# Quantum back-action limit of sideband cooling

A laser tuned below an optical resonance removes phonons from a mechanical mode coupled to that resonance. The vacuum noise of the same light also adds phonons. This guide derives the phonon number at which the two processes balance, and the detuning that makes it smallest. At each **Predict** prompt, stop and write down an answer before reading on.

## 1. Premises and conventions

All frequencies and rates in formulas are angular. The optical mode has frequency $\omega_c$, operator $a$ and total energy decay rate $\kappa$, which is also its full linewidth. The mechanical mode has frequency $\Omega$ and operator $b$. The laser has frequency $\omega_L$. The premises are these.

1. **Coupling.** The optical frequency depends linearly on displacement, so the interaction is $-\hbar g_0a^\dagger a(b+b^\dagger)$.
2. **Shot-noise-limited drive.** The laser is in a coherent state without added amplitude or phase noise, and every other optical input is in vacuum.
3. **Linear regime.** The single-photon coupling $g_0$ tends to zero while the optical amplitude $\bar a$ grows, with the product $G=g_0\bar a$ held fixed.
4. **Weak coupling.** Transition rates are calculated to leading order in $G^2$.
5. **Negligible intrinsic heating.** Phonon exchange with the mechanical environment is dropped. Section 5 states the condition for this.

## 2. From radiation pressure to a linear force

In the frame rotating at $\omega_L$, split each operator into a steady value and a fluctuation:

$$a\to\bar a+d,\qquad b\to\beta+b.$$

Choose the phase of the drive so that $\bar a$ is real and positive. The steady part of the mechanical equation is $-i\Omega\beta+ig_0\bar a^2=0$, which gives $\beta=g_0\bar a^2/\Omega$. This displacement shifts the optical frequency to $\omega_c-2g_0\beta$. The detuning that governs the fluctuations is therefore

$$\Delta=\omega_L-\omega_c+2g_0\beta .$$

**Predict.** Expand $a^\dagger a=(\bar a+d^\dagger)(\bar a+d)$. Which part survives as the coupling between fluctuations?

The constant $\bar a^2$ produces the static force already absorbed in $\beta$. The product $d^\dagger d$ carries a bare factor $g_0$, which vanishes under premise 3. The cross terms carry $g_0\bar a=G$ and remain:

$$H=-\hbar\Delta\,d^\dagger d+\hbar\Omega\,b^\dagger b-\hbar G\,X(b+b^\dagger),\qquad X=d+d^\dagger .$$

The mechanical mode thus feels a force proportional to the fluctuating optical quadrature $X$.

## 3. The noise spectrum of the light

To leading order in $G^2$, the transition rates require the correlations of $X$ without the mechanical coupling. The optical fluctuation then obeys

$$\dot d=\left(i\Delta-\frac{\kappa}{2}\right)d+\sqrt{\kappa}\,d_{\rm in}(t).$$

For vacuum input, $\langle d_{\rm in}(t)d_{\rm in}^\dagger(t')\rangle=\delta(t-t')$, and the other second-order correlations of $d_{\rm in}$ and $d_{\rm in}^\dagger$ vanish. The stationary solution is

$$d(t)=\sqrt\kappa\int_{-\infty}^{t}e^{(i\Delta-\kappa/2)(t-s)}d_{\rm in}(s)\,ds .$$

For $t>0$ the delta function leaves one integral over times before zero:

$$\langle d(t)d^\dagger(0)\rangle=\kappa e^{(i\Delta-\kappa/2)t}\int_{-\infty}^{0}e^{\kappa s}ds=e^{(i\Delta-\kappa/2)t}.$$

The case $t<0$ follows by complex conjugation. The other three terms in $\langle X(t)X(0)\rangle$ vanish for vacuum input, so

$$C(t)\equiv\langle X(t)X(0)\rangle=e^{i\Delta t-\kappa|t|/2}.$$

Define the spectrum with the sign convention

$$S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}C(t)\,dt .$$

The two half-line integrals are complex conjugates of each other, and their sum is

$$S(\omega)=\frac{\kappa}{\kappa^2/4+(\omega+\Delta)^2}.$$

**Predict.** For red detuning, $\Delta<0$, which is larger: $S(\Omega)$ or $S(-\Omega)$?

The denominators contain $(\Omega+\Delta)^2$ and $(\Omega-\Delta)^2$ respectively. For $\Delta<0$ the first is smaller, so $S(\Omega)>S(-\Omega)$. The next section shows that the positive-frequency value removes phonons and the negative-frequency value adds them.

## 4. Phonon absorption and emission rates

Start with $n$ phonons and with the optical mode and its input fields in their joint vacuum state $|0\rangle$ of the fluctuations. In the interaction picture, $b$ acquires the factor $e^{-i\Omega t}$. To first order, the amplitude for losing one phonon in a time $\tau$ while the light goes to state $|f\rangle$ is

$$c_f=iG\sqrt n\int_0^\tau e^{-i\Omega t}\langle f|X(t)|0\rangle\,dt .$$

Sum $|c_f|^2$ over the complete set of optical final states:

$$P_{n\to n-1}=nG^2\int_0^\tau\!\!\int_0^\tau e^{i\Omega(t'-t)}C(t'-t)\,dt\,dt' .$$

With $s=t'-t$, this double integral becomes

$$\int_{-\tau}^{\tau}(\tau-|s|)e^{i\Omega s}C(s)\,ds .$$

Divide it by $\tau$ and compare with $S(\Omega)$. Since $|C(s)|=e^{-\kappa|s|/2}$, the difference is at most

$$\frac1\tau\int_{-\infty}^{\infty}|s|e^{-\kappa|s|/2}ds=\frac{8}{\kappa^2\tau}.$$

For times long enough that this bound is small compared with the spectrum, the probability grows in proportion to $\tau$. Its slope is the loss rate $nG^2S(\Omega)$.

**Predict.** What two changes turn this result into the rate for gaining a phonon?

The operator $b^\dagger$ replaces $b$. Its matrix element changes $n$ to $n+1$, and its opposite phase changes $\Omega$ to $-\Omega$. The rates are therefore

$$n\to n-1:\ nA_-,\qquad n\to n+1:\ (n+1)A_+,$$

$$A_-=\frac{G^2\kappa}{\kappa^2/4+(\Omega+\Delta)^2},\qquad A_+=\frac{G^2\kappa}{\kappa^2/4+(\Omega-\Delta)^2}.$$

For $\Delta<0$, the smaller of the two spectra is $S(-\Omega)$. The time $\tau$ must therefore satisfy

$$\tau\gg\tau_1=\frac{8}{\kappa^2S(-\Omega)},\qquad \tau\gg\frac1\Omega,\qquad (n+1)A_-\tau\ll1 .$$

The first condition makes both rates well defined. The second averages out the terms that rotate at $2\Omega$ and would couple populations to coherences. The third keeps the first-order amplitudes small. Because $A_-$ is proportional to $G^2$, such a time exists for any chosen finite $n$ when $G$ is small enough. The first condition also implies $\kappa\tau\gg1$, because $S(-\Omega)\le4/\kappa$. The optical correlations thus decay within each interval, and successive intervals can be joined into a rate equation. Coupling-induced shifts of $\Omega$ are of order $G^2$, so they alter the rates at order $G^4$ and drop out under premise 4.

## 5. The balance of heating and cooling

Let $p_n$ be the probability of $n$ phonons. Gains and losses give

$$\dot p_n=(n+1)A_-p_{n+1}+nA_+p_{n-1}-\left[nA_-+(n+1)A_+\right]p_n .$$

Each downward transition changes $n$ by $-1$ and each upward transition by $+1$. The mean $\bar n=\sum_n n\,p_n$ therefore obeys

$$\dot{\bar n}=-A_-\bar n+A_+(\bar n+1)=-(A_--A_+)\bar n+A_+ .$$

**Predict.** Does a stronger laser lower the steady phonon number under these premises?

For $\Delta<0$ we have $A_->A_+$, and the mean relaxes at the rate $\Gamma=A_--A_+$ to

$$\bar n=\frac{A_+}{A_--A_+}=\frac{1}{A_-/A_+-1}.$$

Both rates contain the same factor $G^2$, which cancels. At fixed detuning, a stronger laser speeds up the relaxation without changing its end point. That end point is the back-action limit.

The steady distribution follows from the same rate equation. No probability flows below $n=0$, so in the steady state the net flow between each pair of neighbouring levels must vanish. This gives $(n+1)A_-p_{n+1}=(n+1)A_+p_n$, and after normalization

$$p_n=(1-r)r^n,\qquad r=\frac{A_+}{A_-}=\frac{\bar n}{\bar n+1}.$$

This is a thermal distribution. Setting $r=e^{-\hbar\Omega/k_BT_{\rm eff}}$ defines its effective temperature:

$$T_{\rm eff}=\frac{\hbar\Omega}{k_B\ln(1+1/\bar n)}.$$

The same balance gives the condition for premise 5. Let an environment with mean occupation $N$ damp the mechanical energy at rate $\gamma$. It adds $\gamma N$ to $A_+$ and $\gamma(N+1)$ to $A_-$, so that

$$\bar n=\frac{A_++\gamma N}{\Gamma+\gamma}.$$

Intrinsic exchange can be dropped when $\gamma N\ll A_+$ and $\gamma\ll\Gamma$.

## 6. The best detuning

Write $D=-\Delta>0$. The ratio of the rates gives

$$\frac{A_-}{A_+}-1=\frac{(\Omega+D)^2-(\Omega-D)^2}{\kappa^2/4+(\Omega-D)^2}=\frac{4\Omega D}{\kappa^2/4+(\Omega-D)^2},$$

and therefore

$$\bar n(D)=\frac{\kappa^2/4+(\Omega-D)^2}{4\Omega D}.$$

**Predict.** The numerator is smallest at $D=\Omega$. Does the minimum of $\bar n$ lie there, below it or above it?

At $D=\Omega$ the numerator is stationary while the denominator still grows with $D$. A slight increase in $D$ therefore lowers $\bar n$, which places a lower value above $\Omega$. To find the minimum, define

$$D_0=\sqrt{\Omega^2+\kappa^2/4}.$$

Expanding the numerator gives $D^2+D_0^2-2\Omega D$, so

$$\bar n(D)=\frac{1}{4\Omega}\left(D+\frac{D_0^2}{D}\right)-\frac12 .$$

Now complete the square with $D+D_0^2/D=2D_0+(D-D_0)^2/D$:

$$\bar n(D)=\frac{D_0-\Omega}{2\Omega}+\frac{(D-D_0)^2}{4\Omega D}.$$

The second term is nonnegative for every $D>0$ and vanishes at $D=D_0$ alone. This proves that the minimum is global among red detunings:

$$\boxed{\Delta_{\rm opt}=-\sqrt{\Omega^2+\frac{\kappa^2}{4}},\qquad n_{\min}=\frac12\left[\sqrt{1+\left(\frac{\kappa}{2\Omega}\right)^2}-1\right]}$$

## 7. Two limits and a threshold

**Predict.** For $\kappa\ll\Omega$, does $n_{\min}$ fall in proportion to $\kappa/\Omega$ or to its square?

Let $\epsilon=\kappa/(2\Omega)$ and multiply numerator and denominator by $\sqrt{1+\epsilon^2}+1$:

$$n_{\min}=\frac{\epsilon^2}{2\left(\sqrt{1+\epsilon^2}+1\right)}.$$

As $\epsilon\to0$ the denominator tends to 4, so in the resolved-sideband limit

$$n_{\min}\to\frac{\epsilon^2}{4}=\left(\frac{\kappa}{4\Omega}\right)^2 .$$

For finite $\epsilon$ the denominator exceeds 4, so $n_{\min}$ lies below this limiting expression. The expression also has a direct meaning at finite linewidth. Setting $D=\Omega$ in $\bar n(D)$ gives $\kappa^2/(16\Omega^2)$, the phonon number for a laser placed one mechanical frequency below resonance.

In the opposite limit, $\epsilon\to\infty$, the square root approaches $\epsilon$ and $n_{\min}/\epsilon\to1/2$. The leading result is then $n_{\min}\simeq\kappa/(4\Omega)$.

**Predict.** How broad may the optical line be if the limit is to stay below one phonon?

The condition $n_{\min}<1$ means $\sqrt{1+\epsilon^2}<3$, or $\epsilon^2<8$. In terms of the linewidth, this is $\kappa<4\sqrt2\,\Omega$.

The full limit follows the quadratic law for narrow lines and bends over to the linear law for broad ones, staying below both. It reaches one phonon at $\kappa/\Omega=$ 5.66, where the marked lines cross. The plot shows $n_{\min}$ and its two limiting forms against $\kappa/\Omega$, with the full result taken at the optimal detuning $\Delta_{\rm opt}$ for each linewidth.

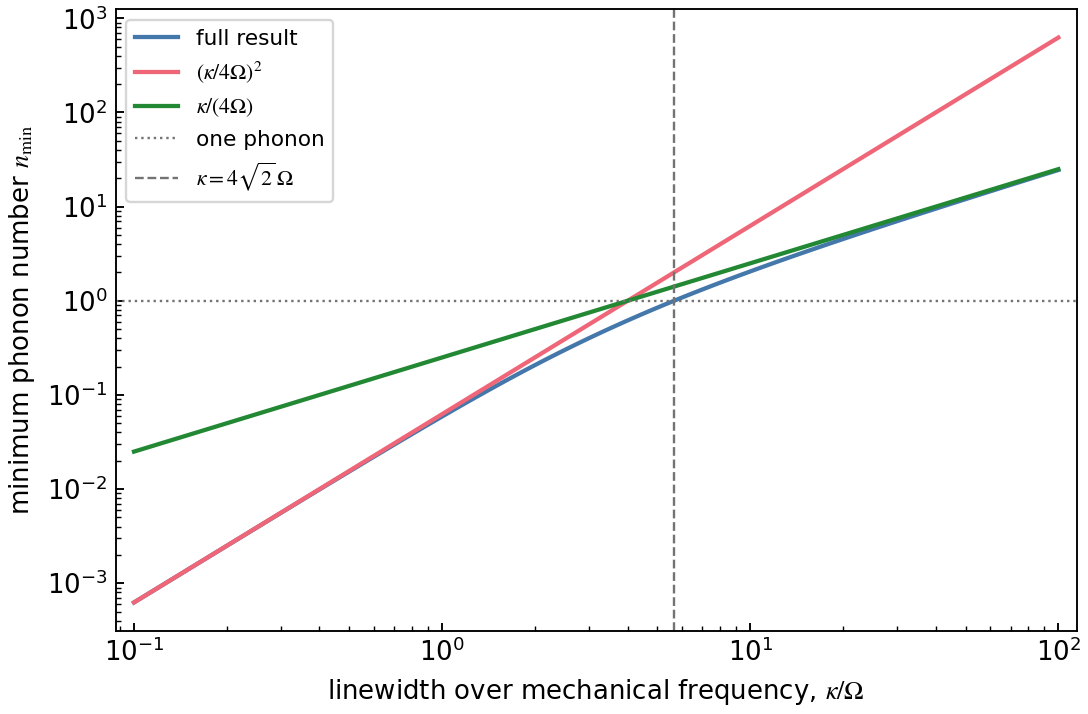

## 8. Numerical illustration

Consider a model silicon optomechanical crystal with mechanical frequency $\Omega/2\pi=$ 5 GHz and optical linewidth $\kappa/2\pi=$ 500 MHz. The factors of $2\pi$ cancel in $\kappa/\Omega$.

**Predict.** Use the resolved-sideband formula to estimate the limit before reading the full result.

The resolved-sideband formula gives 6.250 × 10⁻⁴. The full expression gives

$$n_{\min}=\ $$ 6.246 × 10⁻⁴

at a laser detuning of $\Delta_{\rm opt}/2\pi=$ −5.0062 GHz. This lies 6.25 MHz farther below resonance than the detuning $-\Omega$. The probability of finding one or more phonons is $r=$ 6.24 × 10⁻⁴, and the effective temperature is 32.5 mK.

To check the weak-coupling premise, take an assumed coupling $G/2\pi=$ 0.5 MHz. The formulas of section 4 then give $A_-\tau_1=$ 0.0128. This is less than 1/50, which leaves room near the ground state for a time $\tau$ between $\tau_1$ and $1/A_-$. The cooling rate is $\Gamma=$ 1.26 × 10⁴ s$^{-1}$, and the back-action heating rate is $A_+=$ 7.84 s$^{-1}$. In this model, intrinsic heating can be dropped when $\gamma N$ is far below that value of $A_+$ and $\gamma$ is far below $\Gamma$. The steady phonon number is then the 6.246 × 10⁻⁴ set by the vacuum noise of the light.